\section*{A film, a rising potential and a first pit}

A chromium mask film of area $A$ stands in acidic chloride while its potential $E$ rises at the constant rate $s>0$ from a starting value $E_0$. It is described here by a model with three premises.
\begin{itemize}
\item Pits nucleate independently, as a Poisson process, at the rate per area
\begin{equation}
r(E)=g\,e^{E/b},\qquad g>0,\quad b>0,
\label{rate}
\end{equation}
with $g$ and $b$ constant over the film and during the sweep.
\item The film carries no pit when the sweep begins.
\item The pitting potential is the potential at which the first pit nucleates.
\end{itemize}
Potentials are read against one fixed reference electrode, and $g$ is the rate at the zero of that scale. If the zero is moved so that $E'=E-\delta$, the same physical rate requires $g'=g\,e^{\delta/b}$. The rate at the start,
\begin{equation}
r_0=g\,e^{E_0/b},
\end{equation}
does not depend on the choice of zero. The aim is the median pitting potential $E_m$, and how it scales with each parameter.

\section*{Dimensional analysis first}

\paragraph{Predict.} Before any integration, how many dimensionless groups can the answer contain?

\paragraph{Step.} Write the rate as $r=r_0e^{(E-E_0)/b}$. The climb $E_m-E_0$ then depends on $A$, $r_0$, $s$ and $b$. These five quantities involve three independent dimensions: potential, length and time. Two groups remain, so
\begin{equation}
\frac{E_m-E_0}{b}=f(\theta),\qquad \theta=\frac{A r_0 b}{s}.
\label{group}
\end{equation}
The sweep needs the time $b/s$ to climb by $b$. Hence $\theta$ is the mean number of pits that would nucleate in that time if the rate stayed at its starting value.

Area and sweep rate enter through $A/s$. Doubling both, at fixed $E_0$, $g$ and $b$, leaves the median unchanged. This follows before $f$ is known.

\section*{From nucleation rate to median}

\paragraph{Predict.} Will the probability of having no pit fall as a simple exponential of $E$, or faster?

\paragraph{Step.} Let $S(E)$ be the probability that no pit has nucleated by the time the potential reaches $E$. In a time $dt=dE/s$ the film loses the fraction $A\,r\,dt$ of its survival probability, so
\begin{equation}
\frac{dS}{dE}=-\frac{A g}{s}\,e^{E/b}\,S,\qquad S(E_0)=1.
\end{equation}
Integration gives
\begin{equation}
S(E)=\exp\left\{-\theta\left[e^{(E-E_0)/b}-1\right]\right\}.
\label{survival}
\end{equation}
The exponent itself grows exponentially. Setting $S=1/2$ yields
\begin{equation}
E_m=E_0+b\ln\left(1+\frac{\ln 2}{\theta}\right),
\label{median}
\end{equation}
which identifies $f(\theta)=\ln(1+\ln 2/\theta)$.

Now let $E_0\to-\infty$ at fixed $g$. The survival probability becomes
\begin{equation}
S(E)=\exp\left[-\frac{A g b}{s}\,e^{E/b}\right],
\end{equation}
and its median is
\begin{equation}
E_\infty=b\ln\left(\frac{s\ln 2}{A g b}\right).
\label{far}
\end{equation}
With this abbreviation, the median for any start can be written
\begin{equation}
E_m=b\ln\left(e^{E_0/b}+e^{E_\infty/b}\right).
\label{sum}
\end{equation}
The start and the far-below median enter symmetrically. Each term inside the logarithm is positive, so $E_m$ lies above both $E_0$ and $E_\infty$.

\section*{Small $\theta$: the start is forgotten}

\paragraph{Predict.} If the area is small or the sweep fast, does a finite start raise or lower the median relative to $E_\infty$?

\paragraph{Step.} Factor $\ln 2/\theta$ out of the logarithm in Eq.~(\ref{median}) and expand the remainder:
\begin{equation}
E_m=E_\infty+b\ln\left(1+\frac{\theta}{\ln 2}\right)
=E_\infty+\frac{b\,\theta}{\ln 2}+O(b\theta^2).
\label{small}
\end{equation}
The correction is positive: a sweep that begins at $E_0$ omits the nucleation that would have occurred at lower potentials.

At leading order, two experiments on films with the same $g$ and $b$ differ by
\begin{equation}
E_{\infty,2}-E_{\infty,1}=-b\ln\frac{A_2}{A_1}+b\ln\frac{s_2}{s_1}.
\label{shift}
\end{equation}
A larger film pits at a lower potential, and a faster sweep at a higher one. The coefficient is $b$ in both cases.

\section*{Large $\theta$: the start decides}

\paragraph{Predict.} For a large film or a slow sweep, which parameter drops out of the climb $E_m-E_0$ when $r_0$ is held fixed?

\paragraph{Step.} Now $\ln 2/\theta$ is small, and
\begin{equation}
E_m-E_0=\frac{s\ln 2}{A r_0}\left[1-\frac{\ln 2}{2\theta}+O(\theta^{-2})\right].
\label{large}
\end{equation}
The leading term contains no $b$. It is the sweep rate times $\ln 2/(A r_0)$, the median waiting time at the constant rate $A r_0$. The first correction is negative because the rate grows during the climb. The logarithmic dependence on area and sweep rate has become a dependence on $s/A$ to the first power.

\section*{Where the regimes meet}

\paragraph{Predict.} Suppose you plot $E_m$ against $\ln A$. What slope do you expect halfway between the regimes?

\paragraph{Step.} Differentiate Eq.~(\ref{median}) at fixed $r_0$ and $b$:
\begin{equation}
\frac{\partial E_m}{\partial\ln A}=-\frac{\partial E_m}{\partial\ln s}
=-\frac{b}{1+\theta/\ln 2}.
\label{slope}
\end{equation}
The magnitude runs from $b$ at small $\theta$ to zero at large $\theta$, and equals $b/2$ at
\begin{equation}
\theta=\ln 2 .
\label{cross}
\end{equation}
This is taken as the crossover. There $E_\infty=E_0$, and Eq.~(\ref{sum}) gives $E_m=E_0+b\ln 2$. A slope read off as $b$ without checking $\theta$ is too small by the factor $1+\theta/\ln 2$.

Solving Eq.~(\ref{cross}) for each parameter in turn gives:
\begin{itemize}
\item Area: $A_c=s\ln 2/(r_0 b)$. Smaller areas lie on the far-below side.
\item Sweep rate: $s_c=A r_0 b/\ln 2$. Faster sweeps lie on the far-below side.
\item Starting nucleation rate: $r_{0,c}=s\ln 2/(A b)$. Lower rates lie on the far-below side. At fixed $E_0$ and $b$, changing $g$ changes $r_0$ in proportion.
\item Starting potential at fixed $g$: $E_{0,c}=E_\infty$. Lower starts lie on the far-below side.
\end{itemize}
For the starting potential, Eq.~(\ref{sum}) supplies both leading corrections. They are $b\,e^{-(E_\infty-E_0)/b}$ above $E_\infty$ for a low start, and $b\,e^{-(E_0-E_\infty)/b}$ above $E_0$ for a high one.

\section*{The potential scale $b$}

\paragraph{Predict.} Does the climb vanish or diverge as $b\to 0$ at fixed $r_0$? And as $b\to\infty$?

\paragraph{Step.} Put $q=s\ln 2/(A r_0)$, which is a potential. Then $E_m-E_0=b\ln(1+q/b)$, with the limits
\begin{equation}
E_m-E_0=
\left\{
\begin{array}{ll}
b\ln(q/b)+b^2/q+\dots, & b\ll q,\\[2pt]
q-q^2/(2b)+\dots, & b\gg q.
\end{array}
\right.
\end{equation}
The climb vanishes for a very steep rate law and tends to $q$ for a flat one. The crossover is $b_c=q$.

Holding $g$ fixed instead is a different operation. In the far-below limit it gives
\begin{equation}
\left(\frac{\partial E_\infty}{\partial b}\right)_{g}=\frac{E_\infty}{b}-1,
\end{equation}
whose sign depends on the zero of potential. A statement about changing $b$ therefore has to say which rate is held fixed, and at which potential.

\section*{The spread has its own limits}

\paragraph{Predict.} Does a larger film give a narrower distribution, or just a shifted one?

\paragraph{Step.} Let $W$ be the distance between the potentials at which the pitting probability $1-S$ reaches $1/4$ and $3/4$. Equation~(\ref{survival}) gives
\begin{equation}
W=b\ln\frac{\theta+\ln 4}{\theta+\ln(4/3)}.
\end{equation}
For small $\theta$,
\begin{equation}
W=b\left[\ln\frac{\ln 4}{\ln(4/3)}-\theta\left(\frac{1}{\ln(4/3)}-\frac{1}{\ln 4}\right)+\dots\right],
\end{equation}
so the leading width is independent of area and sweep rate: the distribution is shifted. For large $\theta$,
\begin{equation}
W=\frac{b\ln 3}{\theta}\left[1-\frac{\ln(16/3)}{2\theta}+\dots\right],
\end{equation}
and the distribution narrows as $s/A$.

\section*{Numbers for a model chromium mask film}

Take a coupon of 1~cm$^2$ and a mask of 200~cm$^2$, both swept at 1~mV/s from 300~mV. The film parameters are assumed: $b=$ 30~mV and $g=$ 10⁻⁸~cm$^{-2}$\,s$^{-1}$. The results belong to this model film, not to a measured chromium film.

\paragraph{Predict.} The far-below law shifts the median by $-b\ln(A_2/A_1)$, here -158.9~mV. Can the mask follow it?

\paragraph{Step.} The crossover area is $A_c=$ 105~cm$^2$, which lies between the two film areas. The medians and spreads are:

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Coupon & Mask\\
\hline
$\theta$ & 0.00661 & 1.32\\
$E_\infty$ (mV) & 439.6 & 280.6\\
$E_m$ (mV) & 439.9 & 312.6\\
$W$ (mV) & 46.6 & 15.6\\
$s_c$ (mV/s) & 0.00953 & 1.91\\
$r_{0,c}$ (cm$^{-2}$\,s$^{-1}$) & 0.0231 & 1.16 × 10⁻⁴\\
$b_c$ (V) & 3.15 & 0.0157\\
\hline
\end{tabular}
\end{center}

For the mask, $E_\infty$ falls below the starting potential, where this sweep never goes. The far-below law cannot apply to it. The full shift from coupon to mask is -127.2~mV.

Film area $A$ is varied on a logarithmic axis, and the median $E_m$ is plotted with the far-below law $E_\infty$, at fixed $s=$ 1~mV/s, $E_0=$ 300~mV, $b=$ 30~mV and $g=$ 10⁻⁸~cm$^{-2}$\,s$^{-1}$. The two curves nearly coincide for small films and separate around $A_c$. For larger films $E_m$ levels off towards $E_0$, while $E_\infty$ keeps falling below it.

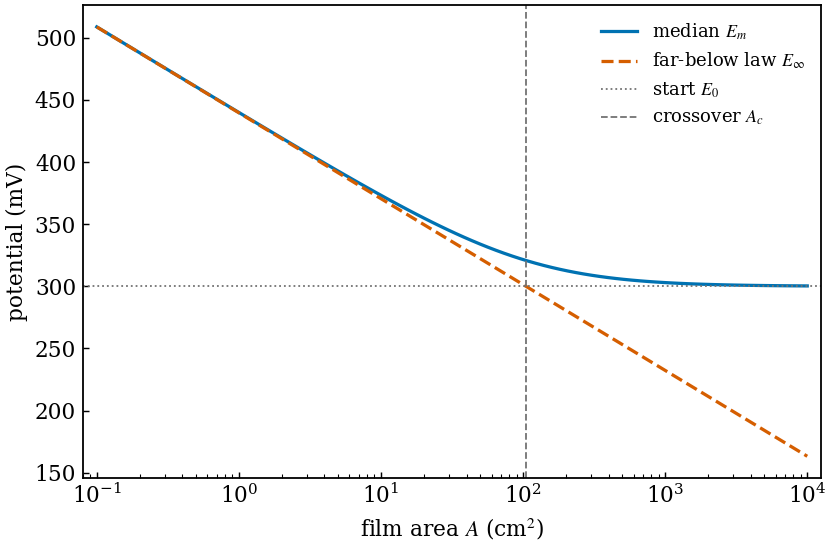

For the coupon, the leading correction $b\theta/\ln 2$ is 0.286~mV. For the mask, the large-$\theta$ expansion gives a climb of 15.7~mV at leading order and 11.6~mV with its first correction. These two values bracket the full climb of 12.6~mV.

\section*{Use the limit to design the sweep}

\paragraph{Predict.} How low must the mask sweep start for its median to exceed $E_\infty$ by no more than a chosen $\Delta$? Guess first whether the margin $E_\infty-E_0$ is smaller or larger than $b$.

\paragraph{Step.} Require $E_m\le E_\infty+\Delta$ in Eq.~(\ref{sum}) and solve for the start:
\begin{equation}
E_0\le E_\infty+b\ln\left(e^{\Delta/b}-1\right).
\end{equation}
For $\Delta\ll b$ the required margin is approximately $b\ln(b/\Delta)$. With $\Delta=$ 1~mV, the model mask must start at or below 179.1~mV, a margin of 3.4 times $b$.

From such a start, a tenfold faster sweep raises $E_\infty$ by $b\ln 10=$ 69.1~mV. It also lowers $\theta$ tenfold, so the error due to the finite start shrinks and the bound $\Delta$ still holds.